# Mobility ratio from a doping curve

In a semiconductor that holds both holes and electrons, a magnetic field pushes both kinds of carrier towards the same edge of the bar. How the Hall voltage responds to doping therefore depends on how mobile each kind is.

The curves below are calculated for three model materials. Each has one kind of hole and one kind of electron, in equilibrium at a fixed temperature, so that $pn=n_i^2$, where $p$ and $n$ are the hole and electron densities and $n_i$ is their common value without doping. The bar is wide and uniform, the magnetic field is weak, and both Hall factors are one. The materials differ only in the ratio $b=\mu_e/\mu_h$ of electron to hole mobility, and doping leaves the mobilities unchanged. Panel (a) divides the Hall voltage by the one that the same holes would give without any electrons, at the same current.

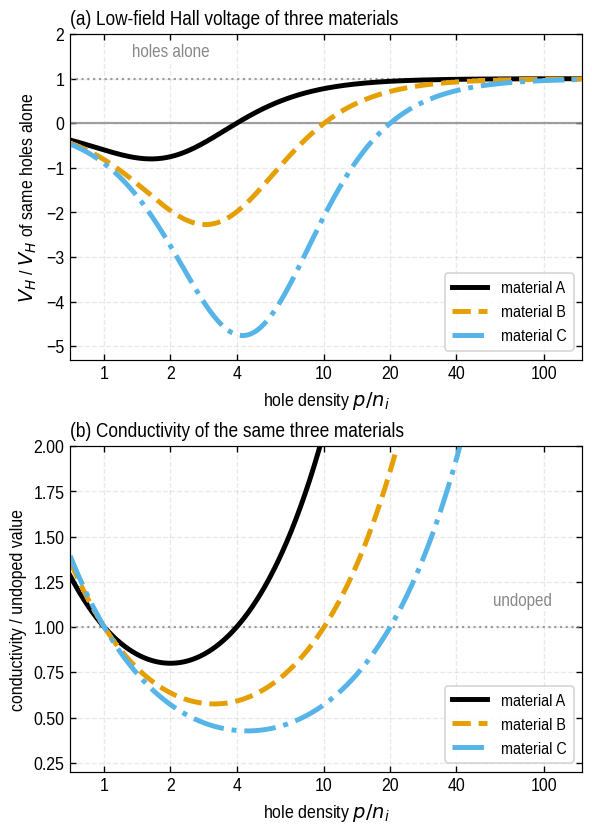

## Exercise

All three parts concern material C.

1. Find $b$ from panel (a), using the density at which the Hall voltage vanishes. How many holes are there per electron at that point?
2. Find $b$ again from panel (b), using only the depth of the minimum. The depth allows two values. Which feature of the curve selects one of them?
3. A sample is doped to the conductivity minimum. Someone converts its Hall voltage into a carrier density with the one-carrier formula, $IB/(et|V_H|)$, where $I$ is the current, $B$ the magnetic field, $e$ the elementary charge and $t$ the thickness, and takes the carrier type from the sign. What do they report, in units of $n_i$, and what does the sample contain?

## Solution

**Part 1.** A carrier's drift along the bar is proportional to its mobility. The magnetic force turns this drift sideways, which brings in the mobility a second time. The sideways flows of holes and electrons are thus proportional to $p\mu_h^2$ and $n\mu_e^2$. Since both go to the same edge, their charges cancel when

$$p\mu_h^2=n\mu_e^2,\qquad\text{or}\qquad p=b^2n.$$

Inserting $n=n_i^2/p$ gives $p/n_i=b$. The density at the zero is the mobility ratio itself, with no fitting needed. The light blue curve crosses the grey zero line at 20, so $b\approx20$.

The ratio of holes to electrons there is $b^2\approx400$. One electron among 400 holes is enough to remove the whole Hall voltage.

**Part 2.** The conductivity is proportional to $p\mu_h+n\mu_e$. With $u=p/n_i$, its ratio to the undoped value is

$$\frac{\sigma}{\sigma_i}=\frac{u+b/u}{1+b}.$$

The product of $u$ and $b/u$ is fixed, so their sum is smallest when they are equal, at $u=\sqrt b$. The depth of the minimum is then

$$d=\frac{2\sqrt b}{1+b},\qquad\text{which gives}\qquad \sqrt b=\frac{1\pm\sqrt{1-d^2}}{d}.$$

The light blue minimum lies at $d\approx0.43$. The two signs give $\sqrt b\approx4.43$ or $0.226$, hence $b\approx19.6$ or $0.051$. These are reciprocals of each other: the depth tells how unequal the mobilities are, but not which carrier is the faster one.

The position of the minimum decides. It lies at $u=\sqrt b$, and in the figure it is to the right of $p/n_i=1$. So $b>1$, and the electrons are faster. Conductivity falls at first because doping with acceptors replaces fast electrons by slow holes.

An error of 0.01 in reading $d$ changes $b$ by about 1, so the two panels agree. In a real material, this comparison would test an assumption. If the Hall factors $r_e$ and $r_h$ of electrons and holes differ, the zero in panel (a) moves to $b\sqrt{r_e/r_h}$, while the conductivity curve, for the same mean mobilities, stays where it is. A mismatch between the two results could then reveal unequal Hall factors.

**Part 3.** The minimum lies at $p/n_i=\sqrt{20}\approx4.5$. Directly above it, in panel (a), the light blue curve is close to its lowest point, at about $-4.8$. The Hall voltage is therefore 4.8 times as large as that of the holes alone, with the opposite sign. The one-carrier formula divides by this voltage, so it returns

$$\frac{4.5\,n_i}{4.8}\approx0.9\,n_i,$$

and the negative sign makes them electrons. The report reads "n-type, $0.9\,n_i$".

The sample is p-type. It contains $4.5\,n_i$ holes and only $n_i/4.5\approx0.22\,n_i$ electrons, a ratio of 20 to 1. Both the type and the density are wrong.

The conductivity minimum also shows why the error is so large. There $p\mu_h=n\mu_e$, so each kind of carrier supplies half of the current along the bar. The sideways flows contain one more factor of mobility, which makes the electron flow $b\approx20$ times the hole flow. The few electrons share the conduction equally with the holes, yet almost alone they set the Hall voltage.